PEAK TEMPERATURE UNDER A STATIONARY ELLIPTICAL GAUSSIAN BEAM

Question

A stationary laser beam of constant power P heats the flat surface of a half-space. The intensity is proportional to exp(−x²/a² − y²/b²) with a ≥ b > 0, and a fraction A of the power is absorbed at the surface. Find the largest steady temperature rise and the point where it occurs. Evaluate it for a 3:1 spot at a wavelength of 355 nm on a model of a film-coated 4H-SiC wafer.

Answer to be derived

  θ_max = A P K(m) / (π^(3/2) k a),  m = 1 − b²/a²,

at the centre of the spot. For a = b this becomes θ_max = A P / (2 √π k a).

Premises and conventions

(i) The solid fills z > 0. Its thermal conductivity k is isotropic and independent of position and temperature.

(ii) The temperature is steady, there is no phase change, and no heat is released inside the solid.

(iii) The absorbed power enters in the plane z = 0. The surface loses no heat to the outside.

(iv) Far from the spot the temperature tends to the base temperature T₀. The temperature rise is θ = T − T₀.

(v) The lengths a and b are the half-axes at which the intensity has fallen to 1/e of its central value. A half-axis w quoted at 1/e² belongs to exp(−2x²/w²), so it enters as a = w/√2.

(vi) K is the complete elliptic integral of the first kind, written with the parameter m:

  K(m) = ∫ from 0 to π/2 of dφ / √(1 − m sin²φ),  0 ≤ m < 1.

The modulus in the other notation is √m.

Step 1. The absorbed flux

The Gaussian integral ∫ exp(−x²/a²) dx over the whole line equals √π a, and the y integral equals √π b. The integral of the beam profile over the surface is therefore πab. Since the absorbed power is AP, the absorbed flux is

  q(x, y) = [A P/(πab)] exp(−x²/a² − y²/b²).  (1)

Step 2. The boundary-value problem

Energy conservation and Fourier's law with constant k give

  ∂²θ/∂x² + ∂²θ/∂y² + ∂²θ/∂z² = 0 for z > 0,  (2)
  −k ∂θ/∂z = q(x, y) at z = 0,  (3)
  θ → 0 far from the origin.  (4)

There is at most one solution whose first derivatives are continuous up to the surface. To see this, let w be the difference of two such solutions. It is harmonic in z > 0, has zero normal derivative at z = 0 and vanishes at infinity. By the reflection principle its even continuation, w(x, y, −z) = w(x, y, z), is harmonic in all space. The maximum principle bounds |w| inside a large sphere by its largest value on that sphere. This bound tends to zero as the sphere grows, so w = 0.

Step 3. Superposition of surface point sources

Let a power Q enter at one point of an otherwise insulated surface. By symmetry the heat flows radially, and all of it crosses each hemisphere of radius R:

  −k (dθ/dR) 2πR² = Q, hence θ = Q/(2πkR),

where the constant of integration is zero by (4). The problem is linear, so the elements q dx′dy′ add up to

  θ(x, y, z) = [1/(2πk)] ∬ q(x′, y′)/R dx′dy′,  (5)
  R² = (x − x′)² + (y − y′)² + z².

This expression satisfies (2), because 1/R is harmonic away from its source and R ≥ z > 0 permits differentiation under the integral.

For condition (3), use ∂(1/R)/∂z = −z/R³ and substitute x′ = x + zξ, y′ = y + zη:

  −k ∂θ/∂z = [1/(2π)] ∬ q(x + zξ, y + zη) (1 + ξ² + η²)^(−3/2) dξdη.

In polar coordinates the weight integrates to

  [1/(2π)] · 2π ∫ from 0 to ∞ of r (1 + r²)^(−3/2) dr = 1.

Since q is bounded and uniformly continuous, the right-hand side tends to q(x, y) uniformly as z → 0. Condition (3) holds, and ∂θ/∂z is continuous up to the surface. Condition (4) and the continuity of the other derivatives follow from the form found in Step 4.

Step 4. Reduction to a single integral

For R > 0 the Gaussian integral gives

  1/R = (2/√π) ∫ from 0 to ∞ of exp(−R²s²) ds.  (6)

Insert (6) into (5). All factors are positive, so Tonelli's theorem allows the surface integrals to be done first. They factor into an x′ part and a y′ part. Completing the square in the first exponent gives

  x′²/a² + s²(x − x′)²
   = (1/a² + s²) [x′ − a²s²x/(1 + a²s²)]² + s²x²/(1 + a²s²).

The integral over x′ is therefore

  ∫ exp[−x′²/a² − s²(x − x′)²] dx′
   = [√π a/√(1 + a²s²)] exp[−s²x²/(1 + a²s²)].  (7)

The y′ integral has the same form with b and y in place of a and x. The constants combine as

  [1/(2πk)] · [AP/(πab)] · (2/√π) · πab = AP/(π^(3/2) k).

The temperature rise in the whole solid is thus

  θ(x, y, z) = [AP/(π^(3/2) k)] ∫ from 0 to ∞ of
   exp(−E) / √[(1 + a²s²)(1 + b²s²)] ds,  (8)

  E = s²x²/(1 + a²s²) + s²y²/(1 + b²s²) + s²z².

The factor multiplying exp(−E) is integrable: it is finite at s = 0 and falls as 1/(ab s²) at large s. For each s > 0, E grows without bound as the point (x, y, z) recedes to infinity. Dominated convergence then gives θ → 0, which is condition (4).

Differentiating (8) with respect to x multiplies the integrand by −2s²x/(1 + a²s²), whose magnitude is at most 2|x|/a². The corresponding bound for y is 2|y|/b². Dominated convergence makes both derivatives continuous up to the surface. Expression (5), equivalently (8), is therefore the unique solution of Step 2.

Step 5. Location of the maximum

For each s > 0 the three terms of E are non-negative. Their sum is zero if x = y = z = 0 and positive at every other point of the solid. Hence exp(−E) < 1 for all s > 0 away from the origin, and (8) gives

  θ(x, y, z) < θ(0, 0, 0) for (x, y, z) ≠ (0, 0, 0).

The peak lies on the surface at the centre of the spot, and it is the sole maximum.

Step 6. The elliptic integral

At the origin E = 0, so

  θ_max = [AP/(π^(3/2) k)] J,
  J = ∫ from 0 to ∞ of ds / √[(1 + a²s²)(1 + b²s²)].

Substitute s = (tan φ)/a, with φ running from 0 to π/2. Then

  ds = dφ/(a cos²φ),
  1 + a²s² = 1/cos²φ,
  1 + b²s² = [cos²φ + (b²/a²) sin²φ]/cos²φ = (1 − m sin²φ)/cos²φ,

with m = 1 − b²/a². The square root in J equals √(1 − m sin²φ)/cos²φ. The factors cos²φ cancel, leaving

  J = (1/a) ∫ from 0 to π/2 of dφ/√(1 − m sin²φ) = K(m)/a.

The result is

  θ_max = A P K(m) / (π^(3/2) k a),  m = 1 − b²/a².  (9)

Step 7. Check by a second route

Evaluate (5) directly at the origin in surface polar coordinates. The area element r dr dφ cancels the factor 1/r:

  θ_max = [1/(2πk)] [AP/(πab)] ∫ dφ ∫ dr exp[−r²(cos²φ/a² + sin²φ/b²)],

with φ from 0 to 2π and r from 0 to ∞. The radial integral is

  (√π/2)/√(cos²φ/a² + sin²φ/b²) = (√π/2) b/√(1 − m cos²φ).

The four quadrants contribute equally. In each of them the replacement of φ by π/2 − φ turns cos²φ into sin²φ, so the angular integral is 4 · (√π/2) b K(m) = 2√π b K(m). Therefore

  θ_max = [AP/(2π²kab)] · 2√π b K(m) = A P K(m)/(π^(3/2) k a),

in agreement with (9).

Step 8. Circular limit and a form for hand calculation

For a = b the parameter is m = 0 and K(0) = π/2. Equation (9) becomes

  θ_max = A P/(2√π k a).  (10)

For a general ellipse, let M(a, b) be the arithmetic-geometric mean: the common limit reached when the pair (a, b) is repeatedly replaced by ((a + b)/2, √(ab)). Gauss's theorem states that

  K(1 − b²/a²) = π/[2 M(1, b/a)].

Since a M(1, b/a) = M(a, b), equation (9) is equivalent to

  θ_max = A P/[2√π k M(a, b)].  (11)

Comparison with (10) shows that M(a, b) is the radius of the circular Gaussian beam that gives the same peak rise at the same absorbed power.

Step 9. Effect of elongation at fixed spot area

Compare the ellipse with a circular beam of radius √(ab), which has the same area πab and hence the same central flux. For s > 0 and a > b,

  (1 + a²s²)(1 + b²s²) − (1 + ab s²)² = (a − b)² s² > 0.

The integrand of J is therefore smaller for the ellipse than for the circle. At fixed absorbed power, conductivity and area, elongation lowers the peak rise. Dividing (9) by (10), with √(ab) as the radius in (10), gives the ratio

  θ_ellipse/θ_circle = (2/π) √(b/a) K(1 − b²/a²).  (12)

Numerical illustration

The model represents a 4H-SiC wafer as an isotropic half-space covered by an opaque film of zero thickness. The film converts the absorbed part of a continuous 355 nm beam into heat at z = 0. The conductivity and absorbed fraction are assumed, so the temperatures found are those of the model.

Data:

  incident power P = 20 W
  half-axes at 1/e: a = 30 µm, b = 10 µm
  base temperature T₀ = 300 K
  assumed absorbed fraction A = 0.6
  assumed conductivity k = 200 W/(m K)

The absorbed power is AP = 12 W. For a/b = 3,

  m = 1 − 1/9 = 8/9,  K(m) = 2.529.

Equation (9) gives

  θ_max = A P K(m)/(π^(3/2) k a) = 908 K.

The peak temperature is therefore

  T_max = T₀ + θ_max = 1208 K.

For the hand calculation with (11), successive pairs of means are

  (20.000, 17.321) µm,
  (18.660, 18.612) µm,
  (18.636, 18.636) µm.

With M = 18.64 µm, equation (11) gives θ_max = 908 K, in agreement with the elliptic-integral result.

A circular beam of equal area has radius √(ab) = 17.3 µm and gives a peak rise of 977 K. The ratio (12) is 0.929, less than 1 as Step 9 requires.

How strongly does elongation lower the peak rise when the spot area is kept fixed? The plot shows the ratio (12) against a/b, with the absorbed power, the conductivity and the area πab held constant. The ratio falls steadily from 1 for the circular beam to 0.744 at a/b = 10, so even a strongly elongated spot keeps most of the peak rise.

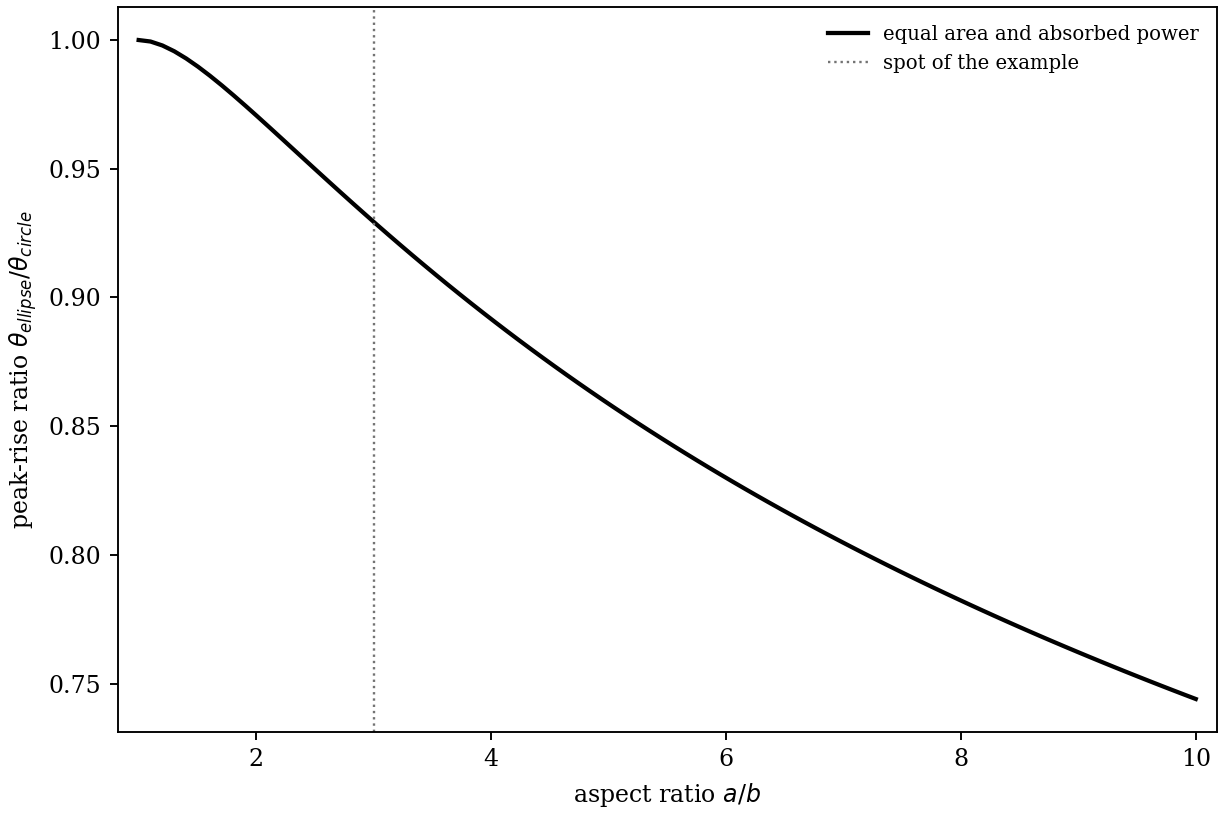

Final answer: the peak lies at the centre of the spot, where the model's temperature rise is 908 K and its temperature is 1208 K.